\section*{Growth rate of an Sn whisker fed by radial diffusion}

\subsection*{Problem}

An Sn whisker stands on an Sn layer plated on Cu at room temperature, $T=300\,\mathrm{K}$. Treat it as a model system. The whisker is a solid cylinder of radius $a=1\,\mathrm{\mu m}$ whose base passes through the layer, which has thickness $s=2\,\mathrm{\mu m}$. At the distance $R=100\,\mathrm{\mu m}$ from the whisker axis the layer is held at a compressive stress of magnitude $\sigma=10\,\mathrm{MPa}$. At $r=a$ the stress is zero.

Two parameters of the model are assumed: the effective diffusivity of Sn atoms in the layer, $D=100\,\mathrm{nm^2/s}$, and the atomic volume, $\Omega=0.027\,\mathrm{nm^3}$, in layer and whisker alike.

\begin{enumerate}
\item[(a)] Derive the growth rate $dh/dt$ of the whisker length $h$ and evaluate it.
\item[(b)] Find the length added in a time $t=200000\,\mathrm{s}$ under constant conditions.
\item[(c)] Find the factor by which the rate changes if the whisker radius is halved while $s$, $D$, $\Omega$, $\sigma$, $T$ and $R$ stay the same.
\end{enumerate}

\subsection*{Premises and sign convention}

Let $p(r)$ be the magnitude of the compressive stress, positive in compression. Diffusion is steady and radial, and $D$ and $\Omega$ are constant. No atoms cross the top surface of the layer or the Sn/Cu interface between $r=a$ and $r=R$, and none are created or absorbed there. Every atom that reaches $r=a$ joins the whisker and lengthens it at fixed radius. The chemical potential of a mobile atom is taken as linear in the stress:
\begin{equation}
\mu(r)=\mu_0+\Omega\,p(r).
\end{equation}

\subsection*{Solution}

\paragraph{Step 1: the flux.}
\emph{Pause and predict: do atoms move towards the whisker or away from it?}

By the Nernst--Einstein relation, an atom drifts with velocity $-(D/kT)\,d\mu/dr$. The layer holds $1/\Omega$ atoms per unit volume, so the flux in the outward direction is
\begin{equation}
J=-\frac{1}{\Omega}\,\frac{D}{kT}\,\frac{d\mu}{dr}=-\frac{D}{kT}\,\frac{dp}{dr}.
\end{equation}
The volume $\Omega$ has cancelled. Since $p$ rises from zero at $a$ to $\sigma$ at $R$, $J$ is negative where $p$ increases with $r$: atoms move inwards, towards the whisker.

\paragraph{Step 2: the stress profile.}
\emph{Pause and predict: is $p(r)$ a straight line?}

In the steady state the same number of atoms per unit time crosses every cylinder of area $2\pi r s$. Hence $rJ$ is constant, and
\begin{equation}
\frac{d}{dr}\left(r\,\frac{dp}{dr}\right)=0 .
\end{equation}
Two integrations give $p=A\ln r+B$. The conditions $p(a)=0$ and $p(R)=\sigma$ fix both constants:
\begin{equation}
p(r)=\sigma\,\frac{\ln(r/a)}{\ln(R/a)} .
\end{equation}
The profile is logarithmic. Half of the stress is reached at $r=\sqrt{aR}=10\,\mathrm{\mu m}$, which is closer to the whisker than the midpoint between $a$ and $R$.

\paragraph{Step 3: the supply of atoms.}
The slope is $dp/dr=\sigma/[r\ln(R/a)]$. The number of atoms that enter the whisker per unit time is the inward flux at $r=a$ times the area $2\pi a s$:
\begin{equation}
\dot N=2\pi a s\,\frac{D}{kT}\,\frac{\sigma}{a\ln(R/a)}
=\frac{2\pi s D\sigma}{kT\ln(R/a)} .
\end{equation}

\paragraph{Step 4: from atoms to length.}
\emph{Pause and predict: which area converts the supplied volume into length, the side area $2\pi a s$ or the cross-section $\pi a^2$?}

Atoms enter through the side area, but the whisker lengthens along its axis. Its volume therefore grows at the rate $\pi a^2\,dh/dt=\Omega\dot N$, so that
\begin{equation}
\boxed{\;\frac{dh}{dt}=\frac{2sD\,\Omega\sigma}{kT\,a^2\ln(R/a)}\;}
\end{equation}

\paragraph{Step 5: the numbers for (a).}
The two energies are
\begin{align}
\Omega\sigma&=(0.027\,\mathrm{nm^3})(10\,\mathrm{MPa})=1.69\,\mathrm{meV},\\
kT&=25.9\,\mathrm{meV}.
\end{align}
Their ratio is $\Omega\sigma/kT=0.0652$, and $\ln(R/a)=4.61$. With $1\,\mathrm{nm^2/\mu m}=1\,\mathrm{pm}$,
\begin{equation}
\frac{dh}{dt}=\frac{2\,(2\,\mathrm{\mu m})(100\,\mathrm{nm^2/s})}{(1\,\mathrm{\mu m})^2\,(4.61)}\,(0.0652)
=5.66\,\mathrm{pm/s}.
\end{equation}

\paragraph{Step 6: the added length for (b).}
Under constant conditions the rate is constant, and
\begin{equation}
\Delta h=\frac{dh}{dt}\,t=(5.66\,\mathrm{pm/s})(200000\,\mathrm{s})=1.13\,\mathrm{\mu m}.
\end{equation}

\paragraph{Step 7: half the radius for (c).}
\emph{Pause and predict: does the rate rise by a factor of 4, by more or by less?}

The factor $1/a^2$ contributes 4. The logarithm changes from $\ln(R/a)$ to $\ln(2R/a)$, which is larger and lowers the gain:
\begin{equation}
\frac{(dh/dt)_{a/2}}{(dh/dt)_{a}}=\frac{4\ln(R/a)}{\ln(2R/a)}=3.48.
\end{equation}
The thinner whisker of the model grows at $19.7\,\mathrm{pm/s}$.

How does the growth rate depend on the whisker radius, and how much does the logarithm matter? The plot shows $dh/dt$ against $a$ on logarithmic axes, with $s=2\,\mathrm{\mu m}$, $R=100\,\mathrm{\mu m}$, $\sigma=10\,\mathrm{MPa}$, $T=300\,\mathrm{K}$, $D=100\,\mathrm{nm^2/s}$ and $\Omega=0.027\,\mathrm{nm^3}$ held fixed, next to a pure $1/a^2$ law matched at $a=1\,\mathrm{\mu m}$. The rate rises steeply as the whisker gets thinner, but it falls increasingly below the pure $1/a^2$ law.

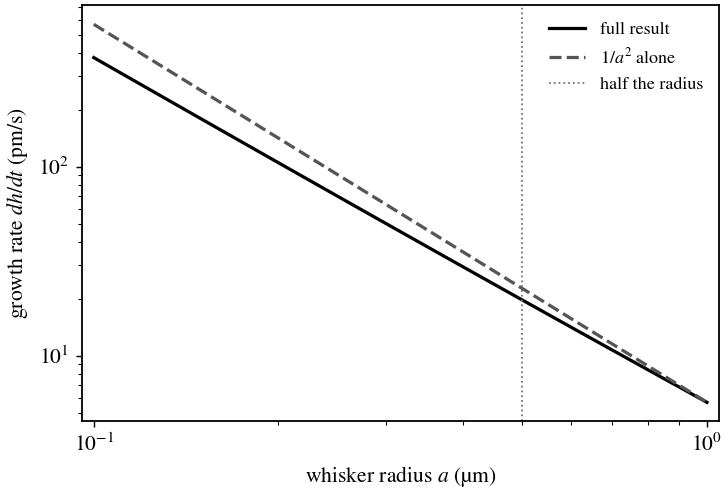

